\section*{Resolved sidebands in microwave--optical transduction}

\subsection*{Statement}

A mechanical mode of angular frequency $\omega_m$ and energy damping rate $\gamma$ couples to a microwave cavity ($j=e$) and an optical cavity ($j=o$). Cavity $j$ has total energy decay rate $\kappa_j$, of which $\kappa_{{\rm ex},j}$ leads to its port, so that $\eta_j=\kappa_{{\rm ex},j}/\kappa_j$. Each pump lies $\omega_m$ below its cavity resonance and gives a linearised coupling rate $g_j$, taken real. The cooperativities and the sideband parameters are
\begin{equation}
C_j=\frac{4g_j^2}{\kappa_j\gamma},\qquad
\varepsilon_j=\frac{\kappa_j}{4\omega_m}.
\label{eq:def}
\end{equation}
A signal enters the microwave port at $\omega=\omega_m+\delta$ above the microwave pump and leaves the optical port at the same offset above the optical pump. The efficiency $\eta$ is the ratio of the transmitted photon flux to the incident one.

With resolved sidebands, $\varepsilon_j\to0$, the efficiency at $\delta=0$ is
\begin{equation}
\eta_0=\eta_e\eta_o\,\frac{4C_eC_o}{(1+C_e+C_o)^2}.
\label{eq:ideal}
\end{equation}
At fixed $C_e$ its internal part $\eta_0/(\eta_e\eta_o)$ has the maximum $C_e/(1+C_e)$, reached at $C_o=1+C_e$.

When the assumption $\varepsilon_j\to0$ is dropped and the coupling stays weak, the efficiency becomes
\begin{equation}
\eta(\delta)=\frac{4\eta_e\eta_o C_eC_o}{|d(\delta)|^2},\qquad
d(\delta)=1+\frac{C_e}{1+i\varepsilon_e}+\frac{C_o}{1+i\varepsilon_o}-\frac{2i\delta}{\gamma}.
\label{eq:full}
\end{equation}
Weak coupling means the limit $\gamma/\kappa_j\to0$ and $\gamma/\omega_m\to0$ at fixed $C_j$, $\varepsilon_j$ and $\delta/\gamma$. The peak of Eq.~\eqref{eq:full} over the signal frequency is
\begin{equation}
\eta_{\rm pk}=\frac{4\eta_e\eta_o C_eC_o}{\left(1+\dfrac{C_e}{1+\varepsilon_e^2}+\dfrac{C_o}{1+\varepsilon_o^2}\right)^2}
=\eta_0\left[1+\frac{2(C_e\varepsilon_e^2+C_o\varepsilon_o^2)}{1+C_e+C_o}+O(\varepsilon^4)\right].
\label{eq:peak}
\end{equation}
The first correction is therefore quadratic in $\kappa_j/\omega_m$ and positive. It is parametric gain, and it brings noise with it.

\subsection*{Where the assumption enters}

In the frames of the two pumps the linearised interaction is
\begin{equation}
H_{\rm int}=\hbar\sum_{j=e,o}g_j\,(a_j+a_j^\dagger)(b+b^\dagger).
\label{eq:hint}
\end{equation}
The terms $a_j^\dagger b+a_jb^\dagger$ exchange a phonon for a photon at the cavity resonance. The terms $a_jb+a_j^\dagger b^\dagger$ create or destroy a phonon together with a photon in the lower sideband, $2\omega_m$ below the cavity resonance. The response of the cavity at that detuning, relative to its response on resonance, has the squared modulus
\begin{equation}
\frac{(\kappa_j/2)^2}{(\kappa_j/2)^2+(2\omega_m)^2}=\frac{\varepsilon_j^2}{1+\varepsilon_j^2}.
\label{eq:lorentz}
\end{equation}
The resolved-sideband assumption sets this ratio to zero, which removes the second pair of terms and leaves the exchange terms that give Eq.~\eqref{eq:ideal}.

\subsection*{Proof of the corrected efficiency}

Fourier components are defined by $f(\omega)=\int f(t)\,e^{i\omega t}\,dt$, and $a_j^\dagger(\omega)$ denotes the component of $a_j^\dagger(t)$ at $\omega$. The port relation is $a_{{\rm out},j}=a_{{\rm in},j}-\sqrt{\kappa_{{\rm ex},j}}\,a_j$. Define
\begin{equation}
\chi_j=\frac{1}{\kappa_j/2-i(\omega-\omega_m)},\qquad
\tilde\chi_j=\frac{1}{\kappa_j/2-i(\omega+\omega_m)},
\label{eq:chi}
\end{equation}
and $\chi_m$, $\tilde\chi_m$ by the same expressions with $\gamma$ in place of $\kappa_j$. With $x=b+b^\dagger$ and a signal at the microwave port, the Langevin equations give
\begin{align}
a_j&=\chi_j\left(-ig_jx+\delta_{je}\sqrt{\kappa_{{\rm ex},e}}\,a_{{\rm in},e}\right),\qquad
a_j^\dagger=i\tilde\chi_j g_jx,\label{eq:cav}\\
x&=-i(\chi_m-\tilde\chi_m)\sum_jg_j(a_j+a_j^\dagger).\label{eq:mech}
\end{align}
Substitution of Eq.~\eqref{eq:cav} into Eq.~\eqref{eq:mech} yields
\begin{equation}
x=-\frac{i}{D}\,g_e\chi_e\sqrt{\kappa_{{\rm ex},e}}\,a_{{\rm in},e},\qquad
D=\frac{1}{\chi_m-\tilde\chi_m}+\sum_jg_j^2(\chi_j-\tilde\chi_j).
\label{eq:D}
\end{equation}
The optical output then has the transmission amplitude
\begin{equation}
t=\sqrt{\kappa_{{\rm ex},e}\kappa_{{\rm ex},o}}\;\frac{g_eg_o\chi_e\chi_o}{D}.
\label{eq:t}
\end{equation}

The mechanical term of $D$ follows by direct algebra. With $u=\gamma/2-i\delta$,
\begin{equation}
\frac{1}{\chi_m-\tilde\chi_m}=u+\frac{iu^2}{2\omega_m}.
\label{eq:mechterm}
\end{equation}
Relative to $u$, the second term is of order $\gamma/\omega_m$ and vanishes in the weak-coupling limit. In the same limit $\delta/\kappa_j\to0$, so that $\chi_j\to2/\kappa_j$ and $\tilde\chi_j\to1/(\kappa_j/2-2i\omega_m)$. Their difference is
\begin{equation}
\chi_j-\tilde\chi_j=\frac{2}{\kappa_j}\,\frac{1}{1+i\varepsilon_j}.
\label{eq:diff}
\end{equation}
Since $2g_j^2/\kappa_j=\gamma C_j/2$, the denominator is $D=(\gamma/2)\,d(\delta)$ with $d$ from Eq.~\eqref{eq:full}. Inserting it in $|t|^2$ gives Eq.~\eqref{eq:full}. Setting $\varepsilon_j=0$ and $\delta=0$ recovers Eq.~\eqref{eq:ideal}.

The real part of $d$ does not depend on $\delta$. The peak therefore lies where the imaginary part vanishes:
\begin{equation}
\delta_*=-\frac{\gamma}{2}\sum_j\frac{C_j\varepsilon_j}{1+\varepsilon_j^2}.
\label{eq:shift}
\end{equation}
This is the downward shift of the mechanical resonance by the two pumped cavities. At $\delta_*$ the real part remains, which is the first form of Eq.~\eqref{eq:peak}. Expanding $1/(1+\varepsilon_j^2)=1-\varepsilon_j^2+O(\varepsilon_j^4)$ gives the second form.

\subsection*{Signal held at the unshifted frequency}

If the signal stays at $\delta=0$, the imaginary part of $d$ is of first order in $\varepsilon_j$ and its square contributes at the same order as the gain:
\begin{equation}
\frac{\eta(0)}{\eta_0}=1+\frac{2(C_e\varepsilon_e^2+C_o\varepsilon_o^2)}{1+C_e+C_o}
-\frac{(C_e\varepsilon_e+C_o\varepsilon_o)^2}{(1+C_e+C_o)^2}+O(\varepsilon^3).
\label{eq:fixed}
\end{equation}
The net correction is still positive. Because $|1+i\varepsilon_j|>1$, the triangle inequality gives $|d(0)|<1+C_e+C_o$, hence $\eta(0)>\eta_0$.

\subsection*{Corrected optimum}

Write $C_j'=C_j/(1+\varepsilon_j^2)$. The peak internal efficiency is $(1+\varepsilon_e^2)(1+\varepsilon_o^2)$ times the ideal expression in $C_e'$ and $C_o'$. At fixed $C_e$ the optimum is thus $C_o'=1+C_e'$, or
\begin{equation}
C_o=(1+\varepsilon_o^2)\left(1+\frac{C_e}{1+\varepsilon_e^2}\right),
\label{eq:opt}
\end{equation}
and the maximum is
\begin{equation}
\left.\frac{\eta_{\rm pk}}{\eta_e\eta_o}\right|_{\max}
=\frac{(1+\varepsilon_e^2)(1+\varepsilon_o^2)\,C_e}{1+\varepsilon_e^2+C_e}
=\frac{C_e}{1+C_e}\left[1+\varepsilon_o^2+\frac{C_e}{1+C_e}\,\varepsilon_e^2+O(\varepsilon^4)\right].
\label{eq:max}
\end{equation}
The ideal maximum stays below one for every finite $C_e$. The corrected maximum exceeds one when
\begin{equation}
C_e>\frac{1+\varepsilon_e^2}{(1+\varepsilon_e^2)(1+\varepsilon_o^2)-1}.
\label{eq:thr}
\end{equation}
Above this value the maximum of $\eta_{\rm pk}/(\eta_e\eta_o)$ over $C_o$ is a photon gain and cannot be read as a probability of conversion.

\subsection*{Noise that accompanies the gain}

The equation for $a_j^\dagger$ also contains the creation operators of the cavity inputs, with total weight $\kappa_j$ from port and internal loss. Through $x$ they reach the optical output. With all cavity inputs in vacuum, they produce at $\delta_*$ the photon flux per unit bandwidth
\begin{equation}
N_{\rm out}=\frac{4\eta_oC_o}{d(\delta_*)^2}\sum_j\frac{C_j\varepsilon_j^2}{1+\varepsilon_j^2}.
\label{eq:nout}
\end{equation}
Here $|\tilde\chi_j|^2=(4/\kappa_j^2)\,\varepsilon_j^2/(1+\varepsilon_j^2)$ was used. Division by $\eta_{\rm pk}$ refers this noise to the microwave input:
\begin{equation}
N_{\rm in}=\frac{1}{\eta_eC_e}\sum_j\frac{C_j\varepsilon_j^2}{1+\varepsilon_j^2}
=\frac{C_e\varepsilon_e^2+C_o\varepsilon_o^2}{\eta_eC_e}+O(\varepsilon^4).
\label{eq:nin}
\end{equation}
Noise and gain are tied by the commutator of the output field. For $\eta_e=\eta_o=1$ and $d=d(\delta_*)$, the squared amplitudes of the annihilation inputs minus those of the creation inputs must add to one:
\begin{equation}
\left(\frac{2C_o}{d}-1\right)^2+\frac{4C_eC_o}{d^2}+\frac{4C_o}{d^2}
-\frac{4C_o}{d^2}\sum_j\frac{C_j\varepsilon_j^2}{1+\varepsilon_j^2}=1.
\label{eq:comm}
\end{equation}
The terms belong to optical reflection, conversion, the mechanical bath and the lower-sideband inputs, in this order. The identity holds because $d=1+C_e+C_o-\sum_jC_j\varepsilon_j^2/(1+\varepsilon_j^2)$. Thermal phonons from the mechanical bath add a separate contribution, which is not part of $N_{\rm in}$.

\subsection*{Size for a metallised silicon nitride membrane}

The model device is a metallised silicon nitride membrane shared by both cavities. Its assumed parameters are $\omega_m/2\pi=$ 1.5 MHz, $\gamma/2\pi=$ 10 Hz, $\kappa_e/2\pi=$ 1.2 MHz, $\kappa_o/2\pi=$ 0.9 MHz, $\eta_e=$ 0.9 and $\eta_o=$ 0.8. The microwave pump is set to $C_e=$ 50, and the optical pump to the ideal optimum $C_o=1+C_e=$ 51. All results below are those of this model.

The sideband parameters are $\varepsilon_e=$ 0.200 and $\varepsilon_o=$ 0.150. The ratio $\gamma(1+C_e+C_o)/\kappa_o$ is 0.00113, which places the device in the weak-coupling regime. The corrections relative to $\eta_0=$ 0.706 are:

\begin{center}
\begin{tabular}{lcc}
\hline
Signal frequency & First correction & Full Eq.~\eqref{eq:full}\\
\hline
at the shifted peak, $\delta=\delta_*$ & 6.17 \% & 6.25 \%\\
at the unshifted frequency, $\delta=0$ & 3.18 \% & 3.17 \%\\
\hline
\end{tabular}
\end{center}

The peak lies at $\delta_*/2\pi=$ −85.5 Hz, where the efficiency is 0.750 instead of 0.706. Its internal part rises from 0.980 to 1.042, which is above one. This is possible because the chosen $C_e$ exceeds the threshold of Eq.~\eqref{eq:thr}, here 16.4. The accompanying noise is $N_{\rm in}=$ 0.0677 photons per second per hertz at the microwave input. For this membrane, dropping the resolved-sideband assumption thus raises the peak efficiency by 6.25 \%, and the increase is amplification with the noise of Eq.~\eqref{eq:nin}.

The full efficiency of Eq.~\eqref{eq:full} is compared with its resolved-sideband limit, $\varepsilon_j=0$, as the signal offset $\delta$ varies at fixed $C_e=$ 50, $C_o=$ 51 and the other parameters of the model device. The full curve has the higher peak, displaced downward to $\delta_*$, and it is still the higher one at $\delta=0$. At larger positive offsets the order is reversed, because the shift moves the resonance away from the signal.

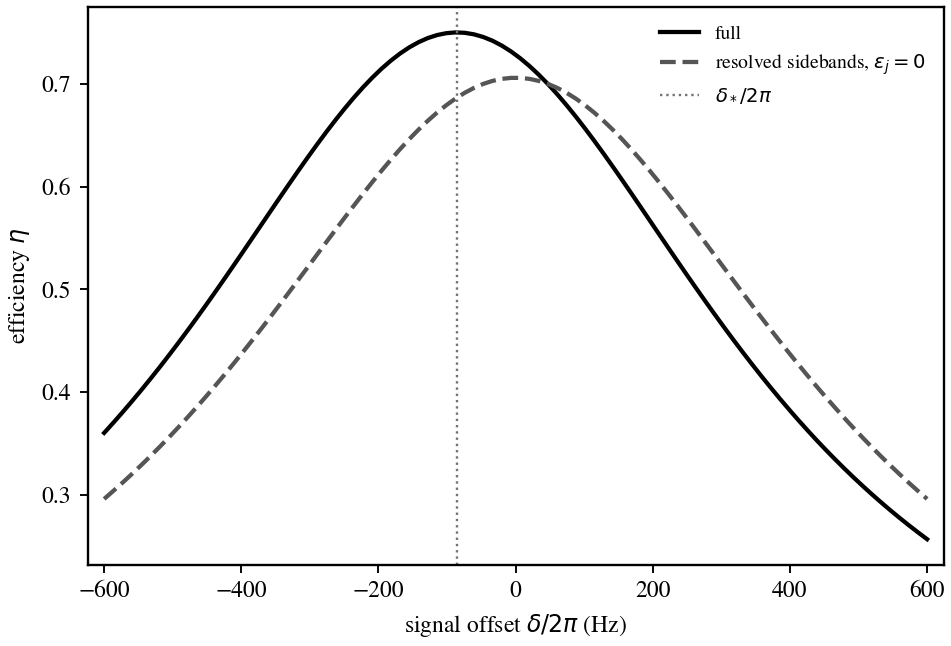

